# Appendix A. Limits and scaling of two-state positron trapping at vacancies

## A.1 Model and solution

A thermalised positron occupies the delocalised bulk state at time $t=0$. It annihilates there at the rate $\lambda_B=1/\tau_B$, or it is trapped at the rate $\kappa$ by a vacancy, where it annihilates at the lower rate $\lambda_D=1/\tau_D$. Sections A.1 to A.5 rest on four premises: there is one kind of trap, distributed uniformly; $\kappa$ is independent of time; a trapped positron does not escape; and positrons are too dilute to fill the traps.

The trapping rate is taken to be proportional to the vacancy density $N_V$:

$$\kappa=\mu\frac{N_V}{N_{\rm at}}=KN_V .$$

Here $N_{\rm at}$ counts the atoms of both sublattices per unit volume. The specific trapping coefficient $\mu$ has the unit s⁻¹, and $K=\mu/N_{\rm at}$ has the unit cm³/s. Thus $\kappa/\mu$ is an atomic fraction and $\kappa/K$ is a density.

The occupation probabilities obey

$$\dot n_B=-(\lambda_B+\kappa)n_B,\qquad \dot n_D=\kappa n_B-\lambda_Dn_D ,$$

with $n_B(0)=1$ and $n_D(0)=0$. With $\lambda_1=1/\tau_1=\lambda_B+\kappa$, the solution is

$$n_B=e^{-\lambda_1t},\qquad n_D=\frac{\kappa}{\lambda_1-\lambda_D}\left(e^{-\lambda_Dt}-e^{-\lambda_1t}\right).$$

The survival probability $S=n_B+n_D$ therefore has two components,

$$S=I_1e^{-\lambda_1t}+I_2e^{-\lambda_Dt},\qquad I_2=1-I_1=\frac{\kappa}{\kappa+\lambda_B-\lambda_D}.$$

The lifetime spectrum is $-\dot S$, so $I_1$ and $I_2$ are the areas of its components. Their ratio gives the trapping rate and the density:

$$\kappa=\frac{I_2}{I_1}(\lambda_B-\lambda_D),\qquad N_V=N_{\rm at}\frac{\kappa}{\mu}. \tag{A1}$$

The mean lifetime $\bar\tau$ and the fraction $\eta$ of positrons that annihilate in vacancies are

$$\bar\tau=\int_0^\infty S\,dt=\tau_B\frac{1+\kappa\tau_D}{1+\kappa\tau_B},\qquad \eta=\lambda_D\int_0^\infty n_D\,dt=\frac{\kappa}{\lambda_B+\kappa}. \tag{A2}$$

## A.2 Dimensionless groups

Three rates leave two independent dimensionless groups once $\tau_B$ is chosen as the unit of time. We take the trapping strength $x$ and the lifetime ratio $r$, and abbreviate the contrast as $\delta$:

$$x=\kappa\tau_B=\frac{N_V}{N_*},\qquad N_*=\frac{N_{\rm at}}{\mu\tau_B},\qquad r=\frac{\tau_D}{\tau_B},\qquad \delta=1-\frac1r .$$

The premise $r>1$ means $0<\delta<1$. The solution becomes

$$\frac{\tau_1}{\tau_B}=\frac1{1+x},\qquad I_2=\frac{x}{x+\delta},\qquad \eta=\frac{\bar\tau-\tau_B}{\tau_D-\tau_B}=\frac{x}{1+x}. \tag{A3}$$

The normalised mean lifetime is thus the same function of $N_V/N_*$ for every $r$. The parameters $\mu$ and $N_V$ enter through their product, so an error in $\mu$ rescales the inferred density by the inverse factor and leaves no trace in the spectrum.

For gallium vacancies in n-type GaN we use a model with the assumed parameters $\tau_B$ = 160 ps, $\tau_D$ = 240 ps, $\mu$ = 3 × 10¹⁵ s⁻¹ and $N_{\rm at}$ = 9 × 10²² cm⁻³, at the temperature $T$ = 300 K. Every numerical result below belongs to this model. Its scales are $r$ = 1.50, $\delta$ = 0.333, $K$ = 3.33 × 10⁻⁸ cm³/s and $N_*$ = 1.88 × 10¹⁷ cm⁻³.

A made-up reading of $I_2$ = 60 % gives, by Eq. (A1), $\kappa$ = 3.12 ns⁻¹ and $N_V$ = 9.38 × 10¹⁶ cm⁻³. The same reading fixes $\tau_1$ = 107 ps and $\bar\tau$ = 187 ps.

## A.3 Weak and strong trapping

Each expression in Eq. (A3) expands as a geometric series in $x$ or in $1/x$. The remainders in the table are of third order.

| Quantity | Weak trapping | Strong trapping | Boundary of convergence |
|---|---|---|---|
| $\tau_1/\tau_B$ | $1-x+x^2$ | $1/x-1/x^2$ | $x=1$ |
| $\eta$ | $x-x^2$ | $1-1/x+1/x^2$ | $x=1$ |
| $I_2$ | $x/\delta-x^2/\delta^2$ | $1-\delta/x+\delta^2/x^2$ | $x=\delta$ |

For weak trapping the shift $\bar\tau-\tau_B$ is linear in $N_V$. Since $\eta/x=1-\eta$, the linear estimate $N_V\approx N_*\eta$ is too low by the fraction $\eta$. For strong trapping $\tau_1$ approaches $1/\kappa$, and the remaining distance to saturation, $\tau_D-\bar\tau\approx(\tau_D-\tau_B)N_*/N_V$, falls inversely with the density.

There are two distinct crossovers. The intensity $I_2$ reaches 1/2 at $x=\delta$, where $\kappa$ equals the difference of the annihilation rates. The trapped fraction $\eta$ reaches 1/2 at $x=1$, where $\kappa$ equals the bulk rate. In the model they lie at 6.25 × 10¹⁶ cm⁻³ and 1.88 × 10¹⁷ cm⁻³. Between them the long component holds most of the spectrum although most positrons annihilate in the bulk. The ratio

$$\frac{I_2}{\eta}=\frac{1+x}{\delta+x}$$

falls from $1/\delta$ to 1 as $x$ grows, so $I_2$ exceeds the trapped fraction at every finite density.

The two crossovers follow from Eq. (A3), whose $I_2$ and $\eta$ are plotted against $N_V$ at the model's fixed $\delta$ = 0.333 and $N_*$ = 1.88 × 10¹⁷ cm⁻³. On the logarithmic density axis the curves have the same shape, but $I_2$ reaches each value at a density lower by the factor $\delta$. Between the vertical lines at $x=\delta$ and $x=1$, $I_2$ has already passed 1/2 while $\eta$ is still below it.

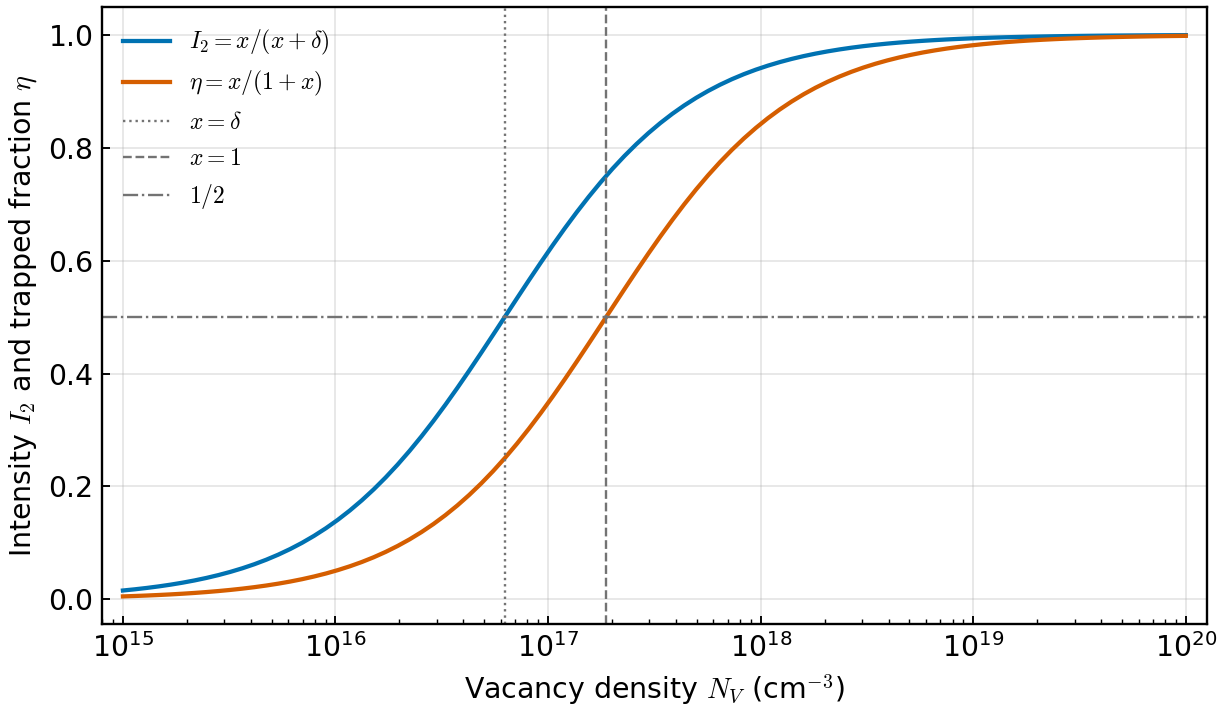

The model values across both crossovers are:

| $N_V$ (cm⁻³) | $x$ | $\tau_1$ (ps) | $I_2$ | $\eta$ | $\bar\tau$ (ps) |
|---|---|---|---|---|---|
| 10¹⁶ | 0.0533 | 152 | 0.138 | 0.0506 | 164.1 |
| 10¹⁷ | 0.533 | 104 | 0.615 | 0.348 | 187.8 |
| 10¹⁸ | 5.33 | 25.3 | 0.941 | 0.842 | 227.4 |
| 10¹⁹ | 53.3 | 2.94 | 0.994 | 0.982 | 238.5 |

## A.4 Small and large lifetime contrast

With $u=t/\tau_B$, the survival probability is

$$S=e^{-u}\,\frac{\delta e^{-xu}+xe^{\delta u}}{x+\delta}.$$

**Small contrast.** Expanding in $\delta$ at fixed $x$ and $u$ gives

$$S=e^{-u}\left[1+\delta\left(u-\frac{1-e^{-xu}}{x}\right)+O(\delta^2)\right].$$

The spectrum tends to that of the bulk, while $I_2$ tends to 1. If instead $x\to0$ is taken first, the spectrum has the same limit but $I_2$ tends to 0. The two limits commute for $S$ and do not commute for $I_2$.

When both $xu$ and $\delta u$ are small, expansion of the exponentials gives

$$e^uS=1+\tfrac12x\delta\,u^2+\tfrac16x\delta(\delta-x)\,u^3+\dots$$

The leading departure from bulk decay fixes the product $x\delta$. Separating the density from the contrast requires the cubic term.

**Large contrast.** For $r\to\infty$ the two crossovers merge, and

$$I_2-\eta=\frac{x}{r(1+x)^2}+O(r^{-2}).$$

An intermediate regime $1/r\ll x\ll1$ opens, in which

$$\frac{\bar\tau}{\tau_B}=\frac{1+rx}{1+x}=rx\left(1+\frac1{rx}-x+\dots\right),$$

so that the mean lifetime itself is proportional to $N_V$. For general $r$ the logarithmic slope is

$$\frac{d\ln\bar\tau}{d\ln x}=\frac{(r-1)x}{(1+x)(1+rx)}.$$

It peaks at $x=r^{-1/2}$ with the value $(\sqrt r-1)/(\sqrt r+1)$. The model's peak slope is 0.101, so it has no such proportional regime.

## A.5 The window of measurable densities

Solving Eq. (A3) for the density gives

$$N_V=N_*\frac{\bar\tau-\tau_B}{\tau_D-\bar\tau}. \tag{A4}$$

Let $\tau_B$, $\tau_D$ and $K$ be known, and let $\bar\tau$ carry an uncertainty $\sigma$ that is independent of $x$. Linear propagation with $d\bar\tau/dx=(\tau_D-\tau_B)/(1+x)^2$ yields

$$\frac{\sigma_N}{N_V}=\frac{\sigma}{\tau_D-\tau_B}\,\frac{(1+x)^2}{x}.$$

The last factor equals $x+2+1/x$. It is symmetric under $x\to1/x$ and has its minimum, 4, at $N_V=N_*$.

Demand a relative uncertainty of at most $p$, and define $q=p(\tau_D-\tau_B)/\sigma$. The condition $x+2+1/x\le q$ can be met when $q\ge4$, and it then holds between

$$x_\pm=\frac q2-1\pm\sqrt{\frac{q^2}{4}-q},\qquad x_+x_-=1 .$$

For large $q$ the edges are $x_+=q-2-1/q+\dots$ and $x_-=1/q+2/q^2+\dots$, so the ratio $x_+/x_-$ grows as $\sigma^{-2}$. Changing $\mu$ shifts the window on a logarithmic density axis without changing its width.

For $\sigma$ = 1 ps and $p$ = 25 %, the model has $q$ = 20 and a smallest relative uncertainty of 5.0 %. Its window runs from 1.04 × 10¹⁶ to 3.36 × 10¹⁸ cm⁻³. The mean lifetime lies within $\sigma$ of $\tau_D$ for $x>(\tau_D-\tau_B)/\sigma-1$, that is, above 1.48 × 10¹⁹ cm⁻³.

## A.6 Escape and a competing trap

We now relax two premises. Positrons escape from the vacancy at the rate $\nu$. A second trap $A$, representing a negative acceptor ion, captures them at the rate $\kappa_A$, releases them at the rate $\nu_A$, and is assumed to have the bulk annihilation rate $\lambda_B$.

Let $\theta_i=\int_0^\infty n_i\,dt$ be the mean time spent in state $i$. Both traps are empty at $t=0$ and at $t\to\infty$, so their integrated gains and losses balance. The total annihilation probability is 1. Hence

$$\theta_D=\frac{\kappa\theta_B}{\lambda_D+\nu},\qquad \theta_A=\frac{\kappa_A\theta_B}{\lambda_B+\nu_A},\qquad \lambda_B(\theta_B+\theta_A)+\lambda_D\theta_D=1 .$$

Two new groups appear:

$$y=\nu\tau_D,\qquad x_A=\frac{\kappa_A\tau_B}{1+\nu_A\tau_B}.$$

The fraction $\eta=\lambda_D\theta_D$ now satisfies $\eta/(1-\eta)=x/[(1+y)(1+x_A)]$. The mean lifetime $\theta_B+\theta_A+\theta_D$ still equals $\tau_B+\eta(\tau_D-\tau_B)$. Equation (A4) therefore returns the apparent density

$$N_{\rm app}=\frac{N_V}{(1+y)(1+x_A)}, \tag{A5}$$

which is a lower bound on $N_V$. With $z$ standing for either group, its factor is $1-z+\dots$ for $z\ll1$ and $1/z-1/z^2+\dots$ for $z\gg1$. The crossovers lie at $y=1$ and $x_A=1$. If neither trap releases positrons and $x_A\gg1$, then $N_{\rm app}/N_*\to\kappa/\kappa_A$, and the mean lifetime measures the ratio of the two trapping rates.

To fix the escape rate, take a parabolic positron band of mass $m^*$ and one bound level per trap, with binding energy $E_b$ and the spin degeneracy of the band. Detailed balance with Boltzmann statistics requires $\kappa/\nu=(N_V/N_+)e^{E_b/k_BT}$, so

$$\nu=KN_+e^{-E_b/k_BT},\qquad N_+=\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

The crossover $y=1$ corresponds to the binding energy

$$E_*=k_BT\ln(KN_+\tau_D).$$

For $y\gg1$ the ratio $x/y=N_Ve^{E_b/k_BT}/(rN_+)$ controls the signal, and $K$ drops out.

With an assumed $m^*$ = 1 $m_e$, the model has $N_+$ = 1.25 × 10¹⁹ cm⁻³ and $E_*$ = 0.119 eV. An assumed vacancy binding energy of 1 eV gives $y$ = 1.6 × 10⁻¹⁵, a negligible correction in Eq. (A5). For the acceptors we assume a density of 2 × 10¹⁷ cm⁻³, the same coefficient $K$ and a binding energy of 0.06 eV. Then $x_A$ = 0.141 and $N_{\rm app}/N_V$ = 0.876. With their escape switched off, the ratio drops to 0.484.

## A.7 Transition-limited and diffusion-limited capture

The coefficient $K$ contains both the approach to the vacancy and the transition into the bound state. Model an isolated vacancy as a sphere of radius $a$ and charge $-Ze$ in an isotropic continuum of static dielectric constant $\varepsilon$. Nondegenerate electrons of density $n_e$ screen it, and the positron's potential energy at distance $\rho$ is taken in the Debye form

$$U=-k_BT\,\frac{\ell_C}{\rho}e^{-\rho/\ell_s},\qquad \ell_C=\frac{Ze^2}{4\pi\varepsilon\varepsilon_0k_BT},\qquad \ell_s=\sqrt{\frac{\varepsilon\varepsilon_0k_BT}{n_ee^2}} .$$

The positron drifts and diffuses with diffusion coefficient $D$ and obeys the Einstein relation. Its density $f(\rho)$ is taken as stationary, with annihilation left out of the flux balance. The inward current

$$J=4\pi\rho^2De^{-U/k_BT}\frac{d}{d\rho}\left(fe^{U/k_BT}\right)$$

is then independent of $\rho$. The boundary condition $J=K_tf(a)e^{U(a)/k_BT}$ defines the transition coefficient $K_t$. Integrating from $a$ to infinity, with $K=J/f(\infty)$, gives

$$\frac1K=\frac1{K_t}+\frac1{K_d},\qquad K_d=4\pi DR,\qquad \frac1R=\int_a^\infty e^{U/k_BT}\frac{d\rho}{\rho^2}.$$

The controlling group is $w=K_t/K_d$, with its crossover at $w=1$. Capture is transition-limited for $w\ll1$, where $K=K_t(1-w+\dots)$. It is diffusion-limited for $w\gg1$, where $K=K_d(1-1/w+\dots)$.

With $v=\ell_C/\rho$ and $b=\ell_C/\ell_s$, the capture radius follows from

$$\frac{\ell_C}{R}=\int_0^{\ell_C/a}\exp\left(-ve^{-b/v}\right)dv .$$

The integrand rises from $e^{-v}$ to 1 as $b$ grows, so

$$a<R<R_0=\frac{\ell_C}{1-e^{-\ell_C/a}}.$$

The unscreened radius is $R_0=a+\ell_C/2+\dots$ for $\ell_C\ll a$ and $R_0=\ell_C(1+e^{-\ell_C/a}+\dots)$ for $\ell_C\gg a$.

At $b=0$ the derivative of the integrand with respect to $b$ is $e^{-v}$, so weak screening gives $R=R_0(1-b)$ to first order. For $\ell_C\gg a$, the screening crossover $b=1$ lies at an electron density $n_*=n_e/b^2$, which scales as $T^3/Z^2$ at fixed $\varepsilon$. When $|U(a)|\ll k_BT$, expanding the outer exponential gives

$$\frac aR=1-\frac{\ell_C}{a}\int_1^\infty\frac{e^{-\xi a/\ell_s}}{\xi^3}\,d\xi+\dots$$

For the model we assume $Z$ = 3, $a$ = 0.3 nm, $D$ = 1 cm²/s and $n_e$ = 10¹⁸ cm⁻³. We use $\varepsilon$ = 10.4, the compiled value for GaN parallel to the $c$ axis (Ioffe Institute), in all directions. These inputs give $\ell_C$ = 16.1 nm, $\ell_s$ = 3.85 nm and $n_*$ = 5.76 × 10¹⁶ cm⁻³. Screening reduces the capture radius from 16.1 nm to $R$ = 5.05 nm, and $K_d$ = 6.35 × 10⁻⁶ cm³/s.

The assumed $K$ then implies $w=K/(K_d-K)$ = 0.00528, so capture in the model is transition-limited. At fixed $K_t$, the crossover would be reached at $D$ = 0.0053 cm²/s. For any screening length, $R>a$ bounds $w/(1+w)=K/K_d$ by $K/(4\pi Da)$ = 0.088. This bound is below 1/2, so the assumed $K$, $D$ and $a$ place the model on the side $w<1$ whatever the electron density.